# Threshold shift at constant current: comments in the margin

**The lines under comment.** An n-channel thin-film transistor is under gate-bias stress from $t=0$. All voltages are taken relative to its source. The threshold voltage $V_{\rm th}$ starts at $V_i$, its shift is $\Delta V=V_{\rm th}-V_i$, and for $t>0$

$$\frac{dV_{\rm th}}{dt}=\frac{\beta}{\tau}\left(\frac{t}{\tau}\right)^{\beta-1}(V_G-V_{\rm th}),\qquad 0<\beta<1 .$$

The constants $\tau$ and $\beta$ do not depend on the bias. The drain current is $I=\tfrac{K}{2}(V_G-V_{\rm th})^2$ with constant $K$, for $V_G>V_{\rm th}$ and $V_D\ge V_G-V_{\rm th}$. The difference $V_G-V_{\rm th}$ is called the overdrive, and its initial value is $V_0>0$. Below, "saturation" refers to the drain current, while a shift that approaches a finite limit "levels off".

## 1. Beside the rate law: it is infinite at the start

**Problem.** For $\beta<1$ the prefactor diverges as $t\to0$. Show that $\Delta V(0)=0$ still fixes the shift, and find it for any given piecewise continuous $V_G$.

**Solution.** The divergence belongs to the choice of clock. Take

$$x=\left(\frac{t}{\tau}\right)^{\beta},\qquad \frac{dx}{dt}=\frac{\beta}{\tau}\left(\frac{t}{\tau}\right)^{\beta-1}.$$

The derivative $dx/dt$ is the prefactor itself, so it cancels:

$$\frac{d\,\Delta V}{dx}=V_G-V_i-\Delta V .$$

Nothing diverges at $x=0$. Multiplication by $e^x$ turns the equation into $d(e^x\Delta V)/dx=e^x(V_G-V_i)$, and integration from $0$, where $\Delta V=0$, gives

$$\Delta V(x)=\int_0^x e^{-(x-y)}\,[V_G(y)-V_i]\,dy .$$

The starting value therefore determines the shift. The variable $x$ serves as the stress clock in all that follows.

## 2. Beside "the shift levels off": which factor stops it?

**Problem.** Hold $V_G=V_i+V_0$. Find the shift and the current. Two factors in the rate law decrease with time, the prefactor and the overdrive. Decide which one makes the shift level off.

**Solution.** The bracket in the integral is now $V_0$, so

$$\Delta V=V_0\left(1-e^{-x}\right)=V_0\left[1-e^{-(t/\tau)^\beta}\right].$$

The overdrive that remains is $V_0-\Delta V=V_0e^{-x}$, and with $V_D\ge V_0$ the current is

$$I=\frac{K}{2}V_0^2\,e^{-2x}.$$

To separate the two factors, integrate the prefactor alone from $0$ to $t$. The result is $x=(t/\tau)^\beta$, which grows without bound. The decreasing prefactor slows the shift but sets no limit to it. The limit $V_0$ comes from the overdrive: the threshold climbs towards a gate voltage that stands still, and so removes its own driving force.

## 3. Beside "at constant current": the gate voltage is no longer given

**Problem.** A circuit adjusts $V_G$ so that the saturation current keeps its initial value $I_0$. Find $\Delta V(t)$ and $V_G(t)$, and show that the shift passes every finite value.

**Solution.** Here $V_G$ responds to $V_{\rm th}$, so it must be eliminated before the rate law is integrated. The current law does this. On the branch $V_G>V_{\rm th}$,

$$V_G-V_{\rm th}=\sqrt{\frac{2I_0}{K}}=V_0 .$$

The rate law becomes $d\,\Delta V/dx=V_0$, whence

$$\boxed{\Delta V=V_0\,x=V_0\left(\frac{t}{\tau}\right)^{\beta}},\qquad V_G=V_i+V_0(1+x).$$

The integral of comment 1 confirms the pair. Since $(1+y)e^y$ is the derivative of $ye^y$,

$$\int_0^x e^{-(x-y)}V_0(1+y)\,dy=V_0e^{-x}\,xe^{x}=V_0x .$$

A given shift $M$ is reached at the finite time $t=\tau(M/V_0)^{1/\beta}$, however large $M$ is. Hence the shift does not level off, although its rate $(\beta V_0/\tau)(t/\tau)^{\beta-1}$ tends to zero. A falling rate is no proof of a limit.

Two details complete the step. The condition for saturation, $V_D\ge V_0$, stays the same while $V_G$ rises. And the square law entered through its invertibility alone: any fixed one-to-one relation between current and overdrive leads to the same $\Delta V$.

## 4. Beside "the overdrive is fixed": a circuit corrects in steps

**Problem.** A compensating pixel reads its threshold at certain instants, resets the overdrive to $V_0$, and holds $V_G$ until the next reading. Find the shift after $N$ holds of equal length on the stress clock. Then bound the departure from $V_0x$ for any schedule.

**Solution.** Each hold is a fixed-voltage stress with initial overdrive $V_0$. By comment 2, a hold of length $\delta$ adds $V_0(1-e^{-\delta})$. For $N$ equal holds, $\delta=x/N$ and

$$\Delta V_N=N V_0\left(1-e^{-x/N}\right).$$

With $N=1$ this is the shift at fixed voltage. As $N\to\infty$ it tends to $V_0x$, the shift at constant current. The two laws are the ends of one family, and each reset restores the driving force that the preceding hold had used up.

For unequal holds $\delta_n$ with sum $x$, integrate $1-y\le e^{-y}\le1$ from $0$ to $\delta_n$:

$$\delta_n-\tfrac12\delta_n^2\le 1-e^{-\delta_n}\le\delta_n .$$

Summation over the holds, with $\delta_n^2\le\delta_{\max}\delta_n$, gives

$$0\le\frac{V_0x-\Delta V}{V_0x}\le\frac{\delta_{\max}}{2}.$$

If the readings are equally spaced by $T$ in ordinary time, the first hold is the longest on the stress clock, because $t^\beta$ is concave. Then $\delta_{\max}=(T/\tau)^\beta$. Within a hold the current stays at or above $I_0e^{-2\delta_{\max}}$.

## 5. Beside the two formulas: they begin alike

**Problem.** Compare the two shifts at equal $t$, $V_0$, $\tau$ and $\beta$. What distinguishes them on doubly logarithmic axes?

**Solution.** The ratio of the shift at constant current to that at fixed voltage is

$$\frac{x}{1-e^{-x}}=1+\frac{x}{2}+O(x^2).$$

It tends to 1 at early times, so the first rise, $V_0(t/\tau)^\beta$, is common to both. The logarithmic slopes are

$$\frac{d\ln\Delta V}{d\ln t}=\beta\ \ \text{(constant current)},\qquad \frac{d\ln\Delta V}{d\ln t}=\frac{\beta x}{e^x-1}\ \ \text{(fixed voltage)}.$$

Because $(e^x-1)/x=\int_0^1e^{xy}\,dy$ increases with $x$, the second slope falls steadily from $\beta$ towards zero. The first plot is straight and the second bends down. An extrapolation of the bent curve to a compensated pixel would carry over a limit that the pixel's own stress lacks.

The fixed-voltage curve bends away from the straight constant-current line and flattens towards $\Delta V=V_0$, while the line crosses that level and keeps rising. Both shifts are plotted in units of $V_0$ against $t/\tau$ on doubly logarithmic axes, for an assumed $\beta=$ 0.4.

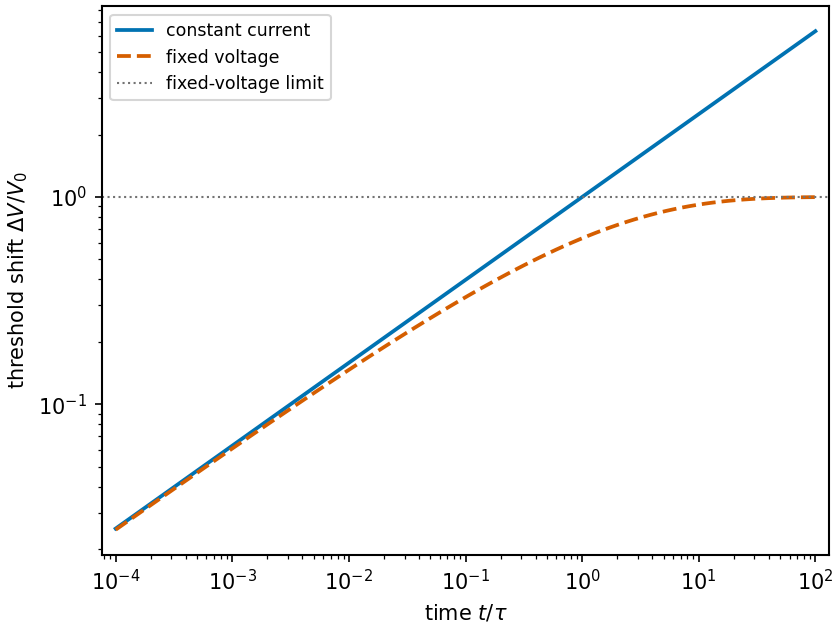

## 6. Beside "without bound": the supply has a bound

**Problem.** The gate voltage cannot exceed $V_M>V_i+V_0$. When does compensation end, and what follows?

**Solution.** Set $V_i+V_0(1+x_h)=V_M$. Then

$$x_h=\frac{V_M-V_i}{V_0}-1,\qquad t_h=\tau\,x_h^{1/\beta}.$$

From $t_h$ on, the gate stands at $V_M$ and the overdrive obeys $d(V_M-V_{\rm th})/dx=-(V_M-V_{\rm th})$. It starts from $V_0$ at $x_h$, so for $x\ge x_h$

$$\Delta V=V_M-V_i-V_0e^{-(x-x_h)},\qquad \frac{I}{I_0}=e^{-2(x-x_h)} .$$

The shift now levels off at $V_M-V_i$, and the current pays for it. The stress clock is not restarted at $t_h$: the exponent contains $(t/\tau)^\beta-(t_h/\tau)^\beta$, which differs from $[(t-t_h)/\tau]^\beta$ for $\beta<1$ and $t>t_h>0$.

## 7. At the foot of the page: an OLED pixel after 20000 hours

**Problem.** The drive transistor of a threshold-compensated OLED pixel runs without pause at one brightness setting, hence at one target current. As a model, assume $\beta=$ 0.4, $\tau=$ 2 × 10⁷ s, $V_i=$ 1 V and $V_0=$ 2 V. Assume further that the threshold is read every 60 s and that $V_D\ge V_0$ throughout. Find the shift after 20000 hours with unlimited gate voltage, and compare it with an uncompensated pixel. Then impose an assumed gate limit $V_M=$ 6 V.

**Solution.** First check that stepwise correction may be treated as constant current. The longest hold has $\delta_{\max}=$ 0.00618. By comment 4, the shift lies below $V_0x$ by at most 0.31 %, and the current dips within a hold by at most 1.2 %. The table uses the continuous limit.

| Time (hours) | $x$ | $\Delta V$, fixed voltage (V) | $\Delta V$, constant current (V) | $V_G$, constant current (V) |
|---|---|---|---|---|
| 1000 | 0.504 | 0.791 | 1.01 | 4.01 |
| 5000 | 0.959 | 1.23 | 1.92 | 4.92 |
| 20000 | 1.67 | 1.62 | 3.34 | 6.34 |

At the end the compensated transistor has shifted 2.06 times as far as the uncompensated one. Its shift exceeds $V_0$, a value that the fixed-voltage shift cannot pass. In return it holds its current, whereas the uncompensated current has fallen to 3.55 % of its initial value.

Now impose the limit. Comment 6 gives $x_h=$ 1.50 and $t_h=$ 1.53 × 10⁴ hours, which is before the end of the run. Over the remaining time the current falls to 71.3 % of its target.

To keep the current constant for the whole run, there are two remedies within the model. One is to raise the gate limit to the last entry of the table, 6.34 V. The other is to keep $V_M$ and lower the overdrive from the start to

$$V_0'=\frac{V_M-V_i}{1+x_{\rm end}},$$

where $x_{\rm end}$ is the last value of $x$ in the table. This gives $V_0'=$ 1.87 V. The current scales as the square of the overdrive, so the target current must then be 87.7 % of the original one. The gate reserve needed above the initial gate voltage is $V_0'x_{\rm end}=$ 3.13 V: at constant current, the running time has to be budgeted in volts.